# Static screening and the effective two-particle Hamiltonian

## Statement

**Conventions.** We set $\hbar=1$ and write $\mathrm i$ for the imaginary unit. A finite electronic system at zero temperature is described in a finite basis of orthonormal spin orbitals $\varphi_n(x)$, where $x=(\mathbf r,\sigma)$ and integration over $x$ includes the spin sum. Each orbital has a real quasiparticle energy $E_n$ and an occupation $f_n$ equal to 0 or 1. The indices $i,j$ label occupied orbitals and $a,b$ empty ones, with $E_i<\mu<E_a$ for the chemical potential $\mu$. For an interaction $w$,

$$
(n_1n_2|w|n_3n_4)=\iint dx\,dx'\,\varphi_{n_1}^*(x)\varphi_{n_2}(x)\,w(\mathbf r,\mathbf r')\,\varphi_{n_3}^*(x')\varphi_{n_4}(x').
$$

A weak one-particle perturbation $u$ changes the density matrix $\rho_{mn}=\langle c_n^\dagger c_m\rangle$ by $\delta\rho$. Both are written as vectors over ordered orbital pairs,

$$
d_{n_1n_2}=\delta\rho_{n_2n_1},\qquad \tilde u_{n_1n_2}=u_{n_2n_1},
$$

and the two-particle response function $L$ is defined by $d=L\tilde u$. In pair space, $D$ is the diagonal matrix with entries $E_{n_2}-E_{n_1}$, and $F$ is the diagonal matrix with entries $f_{n_1}-f_{n_2}$.

**Premises.**

1. The Green's function is diagonal in the orbitals and has one pole of weight $Z=1$ for each:
$$
G_n(\omega)=\frac{1}{\omega-E_n+\mathrm i\eta\,\operatorname{sgn}(E_n-\mu)},\qquad \eta\to0^+. \tag{1}
$$
2. The self-energy responds to $u$ through the Hartree term, with the bare Coulomb interaction $v$, and through the $GW$ term, with the screened interaction $W$ held fixed.
3. In this response $W(\omega)$ is replaced by $W\equiv W(\omega=0)$. Both $v$ and $W$ are real, symmetric in $\mathbf r,\mathbf r'$ and independent of spin.

**Result.** The response obeys a closed equation in a single frequency, with the kernel

$$
K_{n_1n_2,n_3n_4}=(n_2n_1|v|n_3n_4)-(n_2n_4|W|n_3n_1). \tag{2}
$$

Its solution is given by the resolvent of a frequency-independent matrix $H=D+FK$:

$$
L(z)=(z-H)^{-1}F, \tag{3}
$$

$$
H_{n_1n_2,n_3n_4}=(E_{n_2}-E_{n_1})\,\delta_{n_1n_3}\delta_{n_2n_4}+(f_{n_1}-f_{n_2})\,K_{n_1n_2,n_3n_4}. \tag{4}
$$

The rows and columns of $L$ that belong to pairs of equal occupation vanish. On the remaining pairs, with the resonant pairs $(ia)$ listed before the antiresonant pairs $(ai)$,

$$
H=\begin{pmatrix}A&B\\-B^*&-A^*\end{pmatrix}=FM,\qquad
F=\begin{pmatrix}1&0\\0&-1\end{pmatrix},\qquad
M=\begin{pmatrix}A&B\\B^*&A^*\end{pmatrix}, \tag{5}
$$

where the star denotes complex conjugation of each element and

$$
\begin{aligned}
A_{ia,jb}&=(E_a-E_i)\,\delta_{ij}\delta_{ab}+(ai|v|jb)-(ab|W|ji),\\
B_{ia,jb}&=(ai|v|bj)-(aj|W|bi).
\end{aligned} \tag{6}
$$

The block $A$ is Hermitian and $B$ is symmetric, so $M$ is Hermitian. If $M$ is positive definite, the poles of $L$ are real and occur in pairs $\pm\Omega_s$.

## First derivation: frequency integration of the Bethe–Salpeter equation

**The equation in space and time.** Let a numeral stand for position, spin and time, and let $G(1,2)=-\mathrm i\langle T\psi(1)\psi^\dagger(2)\rangle$. The density matrix is $-\mathrm iG$ with the second time infinitesimally later than the first. Varying Dyson's equation $G^{-1}=G_{\rm free}^{-1}-u-\Sigma$, with the Hartree term included in $\Sigma$, gives

$$
\delta G=G\,(u+\delta\Sigma)\,G .
$$

Define $L(1,2;3,4)=-\mathrm i\,\delta G(1,2)/\delta u(3,4)$. The chain rule for $\delta\Sigma$ yields the Bethe–Salpeter equation

$$
L(1,2;3,4)=L_0(1,2;3,4)+\int d5\,d6\,d7\,d8\;L_0(1,2;5,6)\,\Xi(5,6;7,8)\,L(7,8;3,4),
$$

with $L_0(1,2;3,4)=-\mathrm iG(1,3)G(4,2)$ and $\Xi(5,6;7,8)=\mathrm i\,\delta\Sigma(5,6)/\delta G(7,8)$. The self-energy of premise 2 is

$$
\Sigma(1,2)=-\mathrm i\,\delta(1,2)\int d3\;v(1,3)\,G(3,3^+)+\mathrm i\,G(1,2)\,W(1^+,2),
$$

where $v(1,3)$ contains a delta function of the time difference. Differentiation at fixed $W$ gives

$$
\Xi(5,6;7,8)=\delta(5,6)\,\delta(7,8)\,v(5,7)-\delta(5,7)\,\delta(6,8)\,W(5,6).
$$

**Reduction to two frequencies.** For a stationary reference state, $L$ depends on three time differences. A perturbation that is local in time, $u\,e^{-\mathrm i\omega t}$, removes one of them. The other two correspond to frequencies $\omega$ and $\omega'$, introduced by

$$
-\mathrm i\,\delta G_{n_2n_1}(t,t')=\int\frac{d\omega'}{2\pi}\,e^{-\mathrm i(\omega'+\omega)t+\mathrm i\omega't'}\,\big[\ell(\omega,\omega')\,\tilde u\big]_{n_1n_2}.
$$

Setting $t'=t^+$ identifies the response of the density matrix as

$$
L(\omega)=\int\frac{d\omega'}{2\pi}\,e^{\mathrm i\omega'0^+}\,\ell(\omega,\omega').
$$

The product of $W(t-t')$ and $\delta G(t,t')$ becomes a convolution in $\omega'$. In the pair basis the Bethe–Salpeter equation therefore reads

$$
\ell(\omega,\omega')=\ell_0(\omega,\omega')\left[1+\int\frac{d\omega''}{2\pi}\,\Xi(\omega'-\omega'')\,\ell(\omega,\omega'')\right]. \tag{7}
$$

Here $\ell_0$ is diagonal, with entries $-\mathrm iG_{n_2}(\omega'+\omega)G_{n_1}(\omega')$. To obtain the matrix $\Xi(\nu)$, multiply $\Xi(5,6;7,8)$ by $\varphi_{n_2}^*(x_5)\varphi_{n_1}(x_6)\varphi_{n_4}(x_7)\varphi_{n_3}^*(x_8)$ and integrate over the four coordinates. The result is the expression (2) with $W(\nu)$ in place of $W$.

**Static screening.** By premise 3, $\Xi(\nu)=K$ at every $\nu$. The kernel then leaves the integral in (7), and the bracket becomes $1+KL(\omega)$, which does not contain $\omega'$. Integration over $\omega'$ closes the equation:

$$
L(\omega)=L_0(\omega)+L_0(\omega)\,K\,L(\omega),\qquad L_0(\omega)=\int\frac{d\omega'}{2\pi}\,\ell_0(\omega,\omega'). \tag{8}
$$

**The free pair propagator.** With (1), the integrand of $L_0$ falls as $1/\omega'^2$. The convergence factor can be dropped, and the contour can be closed in either half plane. There are three cases.

- If $f_{n_1}=f_{n_2}$, both poles lie on the same side of the real axis. Closing on the other side gives zero.
- For $(n_1n_2)=(ia)$, the upper half plane contains the pole $\omega'=E_i+\mathrm i\eta$. The prefactor $-\mathrm i/2\pi$ cancels the $2\pi\mathrm i$ of the residue theorem, leaving $1/(\omega-E_a+E_i+2\mathrm i\eta)$.
- For $(n_1n_2)=(ai)$, the upper half plane contains the pole $\omega'=E_i-\omega+\mathrm i\eta$, which gives $-1/(\omega+E_a-E_i-2\mathrm i\eta)$.

The three cases combine into

$$
[L_0(\omega)]_{n_1n_2,n_3n_4}=\frac{(f_{n_1}-f_{n_2})\,\delta_{n_1n_3}\delta_{n_2n_4}}{\omega-(E_{n_2}-E_{n_1})+2\mathrm i\eta\,(f_{n_1}-f_{n_2})}. \tag{9}
$$

**Inversion.** Equation (9) says that $(\omega-D+2\mathrm i\eta F)L_0=F$. Multiplying (8) from the left by $\omega-D+2\mathrm i\eta F$ gives

$$
(\omega-D-FK+2\mathrm i\eta F)\,L(\omega)=F .
$$

For real $\omega$ away from the eigenvalues of $H$, the limit $\eta\to0^+$ gives (3) and (4). No inverse of the singular matrix $F$ has been used. The solution of (8) can be written both as $L_0(1-KL_0)^{-1}$ and as $(1-L_0K)^{-1}L_0$. The first form shows that the rows of $L$ vanish for pairs of equal occupation, and the second shows the same for the columns.

**Blocks.** For a real symmetric interaction, an integral is unchanged when its two orbital pairs are exchanged, and it is conjugated when the order within both pairs is reversed. Applied to (2), these rules give

$$
K_{n_3n_4,n_1n_2}=K_{n_1n_2,n_3n_4}^*,\qquad K_{n_2n_1,n_4n_3}=K_{n_1n_2,n_3n_4}^*. \tag{10}
$$

In the resonant rows $f_i-f_a=1$, so $H_{ia,jb}=A_{ia,jb}$ and $H_{ia,bj}=B_{ia,jb}$, as given in (6). In the antiresonant rows both the energy difference and the occupation difference change sign. The second relation in (10) then gives $H_{ai,bj}=-A_{ia,jb}^*$ and $H_{ai,jb}=-B_{ia,jb}^*$. The first relation gives $A=A^\dagger$, and the two together give $B=B^T$. This proves (5).

## Second derivation: linearised motion of the density matrix

**An instantaneous one-particle theory.** Let $h_0$ and $\rho_0$ be the diagonal matrices with entries $E_n$ and $f_n$. Take the state to be a single determinant with density matrix $\rho=\rho_0+\delta\rho$, and assign to it the real energy

$$
\mathcal E=\operatorname{tr}(h_0\,\delta\rho)+\frac12\iint dx\,dx'\Big[v(\mathbf r,\mathbf r')\,\delta\rho(x,x)\,\delta\rho(x',x')-W(\mathbf r,\mathbf r')\,|\delta\rho(x,x')|^2\Big]. \tag{11}
$$

The interaction terms contain $\delta\rho$ because the self-energy of the reference state is already part of $h_0$. The derivative of $\mathcal E$ with respect to $\rho$ is the one-particle Hamiltonian $h_0+\delta\Sigma$, with

$$
\delta\Sigma(x,x')=\delta(x,x')\int dx''\,v(\mathbf r,\mathbf r'')\,\delta\rho(x'',x'')-W(\mathbf r,\mathbf r')\,\delta\rho(x,x').
$$

Insert $\delta\rho(x,x')=\sum_{n_3n_4}\varphi_{n_4}(x)\,d_{n_3n_4}\,\varphi_{n_3}^*(x')$ and take the matrix element between $\varphi_{n_2}^*(x)$ and $\varphi_{n_1}(x')$. The first term gives $(n_2n_1|v|n_3n_4)$ and the second gives $-(n_2n_4|W|n_3n_1)$ as the coefficient of $d_{n_3n_4}$. Hence

$$
\delta\Sigma_{n_2n_1}=(Kd)_{n_1n_2},
$$

with the kernel (2).

**Equation of motion.** Let a bounded Hermitian perturbation $u(t)$ act from $t=0$, when $\rho=\rho_0$. Each occupied orbital obeys the Schrödinger equation with the Hamiltonian $h_0+\delta\Sigma+u$. The sum of the projectors on these orbitals is $\rho$, so

$$
\mathrm i\,\dot\rho=[\,h_0+\delta\Sigma+u,\ \rho\,].
$$

Since $[h_0,\rho_0]=0$, the reference state is stationary. To first order in $u$,

$$
\mathrm i\,\delta\dot\rho=[h_0,\delta\rho]+[\delta\Sigma+u,\ \rho_0].
$$

The $(n_2,n_1)$ element of the first commutator is $(E_{n_2}-E_{n_1})\,\delta\rho_{n_2n_1}$. That of the second is $(f_{n_1}-f_{n_2})(\delta\Sigma+u)_{n_2n_1}$. In pair notation,

$$
\mathrm i\,\dot d=(D+FK)\,d+F\tilde u=Hd+F\tilde u. \tag{12}
$$

The matrix (4) is thus the generator of small oscillations of the density matrix.

**Solution.** With $d(0)=0$, variation of constants gives

$$
d(t)=-\mathrm i\int_0^t dt'\,e^{-\mathrm iH(t-t')}F\,\tilde u(t').
$$

The response is retarded and depends on the single time difference $t-t'$. Let $\operatorname{Im}z$ be positive and larger than the imaginary part of every eigenvalue of $H$. The convolution theorem for the transform $\int_0^\infty dt\,e^{\mathrm izt}$ then gives $d(z)=L(z)\tilde u(z)$, with

$$
L(z)=-\mathrm i\int_0^\infty dt\;e^{\mathrm i(z-H)t}F=(z-H)^{-1}F .
$$

This is (3), and it extends to other $z$ as a rational function.

**Blocks.** For a pair of equal occupation, (12) reduces to $\mathrm i\dot d_{n_1n_2}=(E_{n_2}-E_{n_1})d_{n_1n_2}$, so this component stays zero. The corresponding component of $\tilde u$ is removed by $F$. These rows and columns of $L$ therefore vanish.

Write $X_{ia}=d_{ia}$ and $Y_{ia}=d_{ai}$. The resonant rows of (12) are

$$
\mathrm i\dot X_{ia}=(AX+BY)_{ia}+u_{ai},
$$

with $A$ and $B$ as in (6). Because $\rho(t)$ is Hermitian, $Y(t)=X(t)^*$. Complex conjugation of the last equation gives

$$
\mathrm i\dot Y_{ia}=-(B^*X+A^*Y)_{ia}-u_{ia},
$$

which supplies the lower blocks of (5).

**The matrix $M$ as a curvature.** A determinant near the reference has $\rho=e^{\kappa}\rho_0e^{-\kappa}$, with $\kappa_{ai}=X_{ia}$, $\kappa_{ia}=-X_{ia}^*$ and all other elements zero. To first order, $\delta\rho_{ai}=X_{ia}$. To second order, the diagonal elements are $\delta\rho_{aa}=\sum_i|X_{ia}|^2$ and $\delta\rho_{ii}=-\sum_a|X_{ia}|^2$. The trace in (11) is then $\sum_{ia}(E_a-E_i)|X_{ia}|^2$, and the interaction term is $\tfrac12d^\dagger Kd$. Together,

$$
\mathcal E^{(2)}=\frac12\begin{pmatrix}X\\X^*\end{pmatrix}^{\dagger}M\begin{pmatrix}X\\X^*\end{pmatrix},\qquad
\frac{\partial\mathcal E^{(2)}}{\partial X_{ia}^*}=(E_a-E_i)X_{ia}+\delta\Sigma_{ai}=(AX+BX^*)_{ia}. \tag{13}
$$

So $A$ is the matrix of second derivatives of a real function with respect to $X^*$ and $X$, and is Hermitian. Likewise $B$ is the matrix of second derivatives with respect to $X^*$ twice, and is symmetric. Positive definiteness of $M$ means that every small rotation between occupied and empty orbitals raises $\mathcal E$ in second order.

## What each route assumes

**The first route** assumes Dyson's equation with a self-energy that is a functional of $G$, and it uses the three premises at separate steps.

- Premise 2 removes the term containing $\delta W/\delta G$ from the kernel.
- Premise 3 turns (7) into (8). With a frequency-dependent $W$, the bracket in (7) involves $\ell$ weighted by $\Xi(\omega'-\omega'')$, so the step that expresses it through $L(\omega)$ is not available.
- Premise 1 makes the denominator in (9) linear in $\omega$, which turns (8) into a resolvent. If the poles carried weights $Z_n$, the residues would replace $f_{n_1}-f_{n_2}$ by $Z_{n_1}Z_{n_2}(f_{n_1}-f_{n_2})$ in (3) and (4).

This route yields the time-ordered response.

**The second route** assumes that a single determinant evolves under the instantaneous Hamiltonian derived from (11), and that $u$ is weak enough for linearisation. It uses no Green's function. Unitary evolution of orbitals with energies $E_n$ takes the place of premise 1. The fixed $W$ in (11) takes the place of premise 2, and the absence of memory in $\delta\Sigma$ takes the place of premise 3. This route yields the retarded response and identifies $M$ as the curvature of the energy.

**Both routes** take $E_n$, $\varphi_n$ and $W$ as inputs. Neither requires that they be mutually self-consistent, and neither requires that $M$ be positive definite.

## Poles and residues

Restrict all matrices to the pairs kept in (5), where $F^2=1$, and suppose that $M$ is positive definite. Then $M^{1/2}HM^{-1/2}=M^{1/2}FM^{1/2}$ is Hermitian and nonsingular. Hence $H$ has real nonzero eigenvalues and a complete set of eigenvectors that are orthogonal in the metric $M$.

The eigenvalue equation is $M\Psi=\Omega F\Psi$. It shows that the eigenvectors are also orthogonal in the metric $F$, and that $\Psi^\dagger F\Psi$ has the sign of $\Omega$. Conjugating the equation and exchanging its two halves shows that each eigenvector $\Psi_s=(X_s,Y_s)^T$ with $\Omega_s>0$ has a partner $\bar\Psi_s=(Y_s^*,X_s^*)^T$ with eigenvalue $-\Omega_s$.

With the normalisation $X_s^\dagger X_s-Y_s^\dagger Y_s=1$, completeness reads $F=\sum_s(\Psi_s\Psi_s^\dagger-\bar\Psi_s\bar\Psi_s^\dagger)$. Applying the resolvent gives

$$
L(z)=\sum_{\Omega_s>0}\left[\frac{\Psi_s\Psi_s^\dagger}{z-\Omega_s}-\frac{\bar\Psi_s\bar\Psi_s^\dagger}{z+\Omega_s}\right]. \tag{14}
$$

One diagonalisation of $H$ thus gives the excitation energies $\Omega_s$ and the response at all frequencies.

## Example: a bond defect in a two-orbital basis

Consider a model of a two-electron bond defect in a gate oxide. It has two equivalent orthonormal site orbitals, whose product is set to zero. The assumed parameters are an on-site interaction $v_0$ of 5 eV, an intersite interaction $v_1$ of 2 eV, and a quasiparticle gap $\Delta=E_a-E_i$ of 8 eV. All numbers below belong to this model.

The even combination $i$ of the site orbitals is doubly occupied, and the odd combination $a$ is empty. Both have site densities $(\tfrac12,\tfrac12)$, and the transition density is $\tau=(\tfrac12,-\tfrac12)^T$. The interaction matrix has the even and odd eigenvalues $v_\pm=v_0\pm v_1$.

**Screening.** Take $W=(1-vP)^{-1}v$, the random-phase approximation. By (9), each of the two pair directions and two spins contributes $-\tau\tau^T/\Delta$ to the static polarisability, so $P=-4\tau\tau^T/\Delta$. The even eigenvalue of the interaction is unchanged, and the odd one becomes

$$
w_-=\frac{v_-}{1+2v_-/\Delta},
$$

which is 1.71 eV. The spatial integrals needed in (6) are $(ai|v|ia)=v_-/2$, $(aa|W|ii)=v_+/2$ and $(ai|W|ai)=w_-/2$.

**Spin.** Among the spin-conserving pairs, the $v$ term couples both spin directions equally, while the $W$ term is diagonal in spin. The sum of the spin-up and spin-down pairs (singlet) therefore carries the $v$ term with a factor $\lambda=2$, and their difference (triplet) with $\lambda=0$. In each channel $H$ is a $2\times2$ matrix, with

$$
A=\Delta+\frac{\lambda v_--v_+}{2},\qquad B=\frac{\lambda v_--w_-}{2},\qquad \Omega=\sqrt{A^2-B^2}.
$$

| Channel | $A$ (eV) | $B$ (eV) | $\Omega$ (eV) |
|---|---|---|---|
| Singlet | 7.50 | 2.14 | 7.19 |
| Triplet | 4.50 | −0.857 | 4.42 |

In both channels $A>|B|$, so $M$ is positive definite and (14) applies. Both excitations lie below the quasiparticle gap, with the triplet lower.

**Charge response.** Let $Q$ be the difference of the two site occupations. Its matrix element between $i$ and $a$ is 1 for each spin, so its response to a perturbation proportional to $Q$ is twice the sum of the four elements of the singlet $L$:

$$
\chi(z)=\frac{4(A-B)}{z^2-\Omega^2},\qquad \chi(0)=-\frac{4}{A+B}.
$$

The static value is −0.415 eV$^{-1}$, compared with $-4/\Delta$, or −0.500 eV$^{-1}$, for $K=0$.

**Stability.** In the triplet channel $A+B=\Delta-(v_++w_-)/2$. If the gap is lowered at fixed $v_\pm$, this sum vanishes at the positive root of $2\Delta^2+(3v_--v_+)\Delta-2v_+v_-=0$,

$$
\Delta_c=\frac{v_+-3v_-+\sqrt{(v_+-3v_-)^2+16v_+v_-}}{4},
$$

which is 4.11 eV. Just below $\Delta_c$, the sum $A+B$ is negative while $A-B$ is positive, so $\Omega$ is imaginary. The reference state is then a saddle point of the energy (13), and (12) has an exponentially growing solution.

Compared with the free pair energy $\Delta$, both excitations lie lower over the whole plotted range of gaps, with $v_0$ fixed at 5 eV, $v_1$ at 2 eV, and $w_-$ recomputed at each gap. At large gaps the triplet energy stays close to $A$, its value without the coupling $B$ between resonant and antiresonant pairs. As the gap closes, this coupling drives the real part of the triplet $\Omega$ to zero at $\Delta_c$, where $A$ and the singlet energy are still positive.

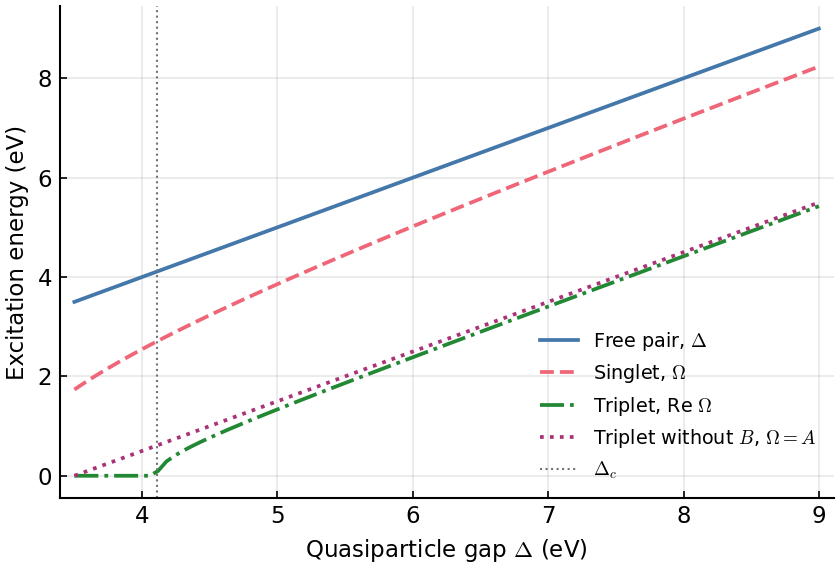

